RESONATOR-MEDIATED FLIP-FLOP INTERACTION AND iSWAP TIME

1. Result

Two qubits couple to one resonator mode, with detunings much larger than the couplings. Eliminating the resonator to second order leaves

H_ex = ħJ (s₁⁺s₂⁻ + s₁⁻s₂⁺), J = (g₁g₂/2)(1/D₁ + 1/D₂).

At equal dressed qubit frequencies this exchange completes an iSWAP, up to single-qubit z rotations, in

t_g = π/(2|J|).

2. Conventions and model

All ω, g, D and J are angular frequencies. For qubit j = 1, 2:

- |g⟩ and |e⟩ are the ground and excited states.
- s⁺ = |e⟩⟨g|, s⁻ = |g⟩⟨e|, sᶻ = |e⟩⟨e| − |g⟩⟨g|.
- ω_j is the bare qubit frequency, ω_r the resonator frequency.
- D_j = ω_j − ω_r, positive when the qubit lies above the resonator.
- g_j is real and positive.

Origin of the coupling for a charge qubit. One electron in a double dot has position states |L⟩ and |R⟩. With tunnel coupling t_c > 0 and energy offset ε between the dots,

H_dot = t_c(|L⟩⟨R| + |R⟩⟨L|) + (ε/2)(|L⟩⟨L| − |R⟩⟨R|).

Set the static offset to zero. The eigenstates are |e⟩ = (|L⟩ + |R⟩)/√2 at +t_c and |g⟩ = (|L⟩ − |R⟩)/√2 at −t_c, so

ħω_j = 2t_c.

The operator |L⟩⟨L| − |R⟩⟨R| turns |e⟩ into |g⟩ and |g⟩ into |e⟩; it equals s⁺ + s⁻. Let the resonator field modulate the offset as ε = 2ħg_j(a + a†). The coupling is then

ħg_j(a + a†)(s_j⁺ + s_j⁻).

In the interaction picture a s_j⁺ carries the phase exp(iD_j t), while a†s_j⁺ carries exp[i(ω_j + ω_r)t].

Premise A: g_j and |D_j| are much smaller than ω_j + ω_r. The fast terms a†s_j⁺ and a s_j⁻ are dropped. What remains is H = H₀ + V with

H₀/ħ = ω_r a†a + Σ_j ω_j s_jᶻ/2,
V/ħ = Σ_j g_j(a s_j⁺ + a†s_j⁻).

Sections 3 to 8 also apply to spin qubits described by this same H, under the same premises.

Premise B: |D_j| ≫ g_j and |J| ≫ g⁴/|D|³, where g is the larger coupling and |D| the smaller of |D₁| and |D₂|.
Premise C: the resonator starts in its vacuum, in the dressed basis defined next.
Premise D: loss and dephasing are left out.

3. Removing the linear coupling

Apply a unitary e^S with S† = −S:

e^S H e^(−S) = H₀ + V + [S,H₀] + [S,V] + ½[S,[S,H₀]] + …

Choose S so that [S,H₀] = −V. The linear coupling cancels, and the two second-order terms combine:

[S,V] + ½[S,−V] = ½[S,V].

To find S, write A_j = a s_j⁺. This operator removes a photon and excites qubit j, hence

[H₀,A_j] = ħD_j A_j, [H₀,A_j†] = −ħD_j A_j†.

Take

S = Σ_j (g_j/D_j)(A_j − A_j†).

Check:

[S,H₀] = Σ_j (g_j/D_j)(−ħD_j A_j − ħD_j A_j†) = −V.

The transformed Hamiltonian is H′ = H₀ + ½[S,V] plus higher orders. The third-order term changes the photon number by an odd amount. Corrections inside a block of fixed photon number therefore start at order g⁴/|D|³. By Premise B they are small against J, and they are dropped.

4. The second-order term

Insert S and V:

½[S,V]/ħ = ½ Σ_j Σ_k (g_j g_k/D_j) [A_j − A_j†, A_k + A_k†].

The commutators [A_j,A_k] and [A_j†,A_k†] vanish, because the operators of different qubits commute and every A_j contains the same a. Two kinds of term remain.

Same qubit, j = k. The bracket equals 2[A_j,A_j†], and

[A_j,A_j†] = aa† s_j⁺s_j⁻ − a†a s_j⁻s_j⁺
= (a†a + 1)s_j⁺s_j⁻ − a†a s_j⁻s_j⁺
= a†a s_jᶻ + s_j⁺s_j⁻.

Its contribution is (g_j²/D_j)(a†a s_jᶻ + s_j⁺s_j⁻).

Different qubits, j ≠ k. Here

[A_j,A_k†] = (aa† − a†a)s_j⁺s_k⁻ = s_j⁺s_k⁻,
−[A_j†,A_k] = [A_k,A_j†] = s_k⁺s_j⁻.

The photon number has cancelled. The ordered pairs (1,2) and (2,1) give the same operator with prefactors g₁g₂/(2D₁) and g₁g₂/(2D₂). Their sum is

(g₁g₂/2)(1/D₁ + 1/D₂)(s₁⁺s₂⁻ + s₁⁻s₂⁺).

This is the stated J.

5. Effective two-qubit Hamiltonian

H₀ + ½[S,V] commutes with a†a, so the vacuum block stays closed. With a†a = 0 and s_j⁺s_j⁻ = (1 + s_jᶻ)/2, and with constants dropped,

H_eff/ħ = Σ_j ω̃_j s_jᶻ/2 + J(s₁⁺s₂⁻ + s₁⁻s₂⁺),
ω̃_j = ω_j + g_j²/D_j.

The ω̃_j are the dressed frequencies. H_eff acts on dressed states. For example, the state labelled |eg⟩ is, to first order,

e^(−S)|eg,0⟩ = |eg,0⟩ + (g₁/D₁)|gg,1⟩.

The excitation is exchanged through a small one-photon admixture.

6. Why the dressed frequencies must match

H_eff leaves |gg⟩ and |ee⟩ uncoupled to other states. In the basis (|eg⟩, |ge⟩), with δ = ω̃₁ − ω̃₂, it reads ħM, where

M = [[δ/2, J], [J, −δ/2]].

Squaring gives M² = Ω²·1 with Ω = √(J² + δ²/4). The exponential series then splits into even and odd powers:

exp(−iMt) = cos(Ωt)·1 − i(M/Ω) sin(Ωt).

The probability of transfer from |eg⟩ to |ge⟩ is

P(t) = [J²/(J² + δ²/4)] sin²(Ωt).

For J ≠ 0 its maximum reaches 1 if and only if δ = 0, that is

ω₁ + g₁²/D₁ = ω₂ + g₂²/D₂.

Since ω₁ − ω₂ = D₁ − D₂, this is

D₁ − D₂ = g₂²/D₂ − g₁²/D₁.

Detunings of opposite sign would give the two sides opposite signs, so D₁ and D₂ share one sign. J is then nonzero and has that sign. To leading order the detunings are equal, and J = g₁g₂/D.

7. Gate and gate time

Set δ = 0 and call the common dressed frequency ω̃. Go to the frame rotating with (ω̃/2)(s₁ᶻ + s₂ᶻ). The exchange term conserves the number of excitations, so it commutes with this operator and keeps its form. In the rotating frame:

|gg⟩ → |gg⟩, |ee⟩ → |ee⟩,
|eg⟩ → cos(Jt)|eg⟩ − i sin(Jt)|ge⟩,
|ge⟩ → cos(Jt)|ge⟩ − i sin(Jt)|eg⟩.

The first complete transfer requires |J|t = π/2:

t_g = π/(2|J|).

The phase depends on the sign of J.

- J < 0: |eg⟩ → i|ge⟩ and |ge⟩ → i|eg⟩. This is iSWAP.
- J > 0: the factor is −i. This is the inverse of iSWAP. Following it with s₁ᶻs₂ᶻ multiplies the |eg⟩ and |ge⟩ amplitudes by −1 and leaves |gg⟩ and |ee⟩ unchanged, which gives iSWAP.

The operator s₁ᶻs₂ᶻ is a z rotation by π on each qubit, up to a global phase.

8. Check by exact solution of the symmetric case

Let g₁ = g₂ = g and D₁ = D₂ = D > 0. H conserves the total excitation number. Measure energies from that of |gg,1⟩. In the basis (|eg,0⟩, |ge,0⟩, |gg,1⟩),

H/ħ = [[D, 0, g], [0, D, g], [g, g, 0]].

The antisymmetric state (|eg,0⟩ − |ge,0⟩)/√2 has no coupling to the photon state, because its two amplitudes cancel. Its eigenvalue is D. The symmetric state couples with strength √2 g, which leaves

λ² − Dλ − 2g² = 0, λ± = [D ± √(D² + 8g²)]/2.

The root λ₊ tends to D as g → 0 and is the qubit-like one. The splitting that drives the exchange is

Δ = λ₊ − D = [√(D² + 8g²) − D]/2 = 2g²/D − 4g⁴/D³ + …

The leading term equals 2J, as H_eff requires: its one-excitation eigenvalues are ±J about their mean.

Sums and differences of the two qubit-like eigenstates interchange when their relative phase reaches π, after t_ex = π/Δ. Rationalising the denominator gives

t_ex/t_g = [1 + √(1 + 8g²/D²)]/2.

The ratio tends to 1 as g/D → 0, and its first correction is 2g²/D².

9. Numerical illustration: two Si/SiGe charge qubits

Take a model pair of identical double-dot charge qubits in Si/SiGe.

Given: ω/2π = 5 GHz and D/2π = 300 MHz for both.
Assumed: g/2π = 30 MHz for both.

Step 1. Operating point. The resonator lies at 4.70 GHz. The tunnel coupling that sets the qubit frequency is t_c = ħω/2 = 0.0103 meV.

Step 2. Expansion parameter: g/D = 0.100.

Step 3. Dressed frequency. Each qubit shifts by g²/(2πD) = 3 MHz. Identical qubits shift equally, so δ = 0.

Step 4. Exchange rate: J/2π = (g²/D)/2π = 3 MHz.

Step 5. Gate time: t_g = π/(2J) = 83.3 ns.

Step 6. Comparison with the three-state solution. It gives t_ex = 85.0 ns for the dressed states. If the bare state |eg,0⟩ is prepared instead and the evolution stops at t_g, the probability of finding |ge,0⟩ is 0.999.

Here J > 0, so the gate is the inverse of iSWAP, and a z rotation by π on each qubit completes iSWAP. The times belong to the model with the assumed g. At fixed D they scale as 1/g² in the second-order result.

The second-order gate time t_g is compared with the three-state exchange time t_ex as the common detuning D/2π varies, with g/2π held at 30 MHz for both qubits. The two nearly coincide at the largest detunings shown. Towards smaller D, t_g falls in proportion to D, while t_ex stays above it by a widening gap.

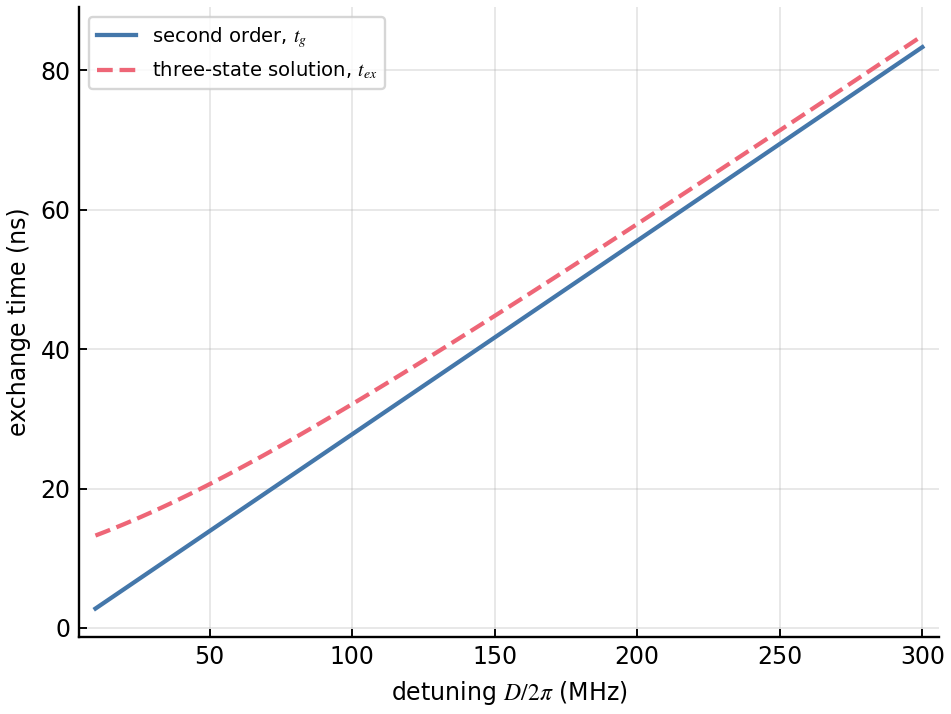

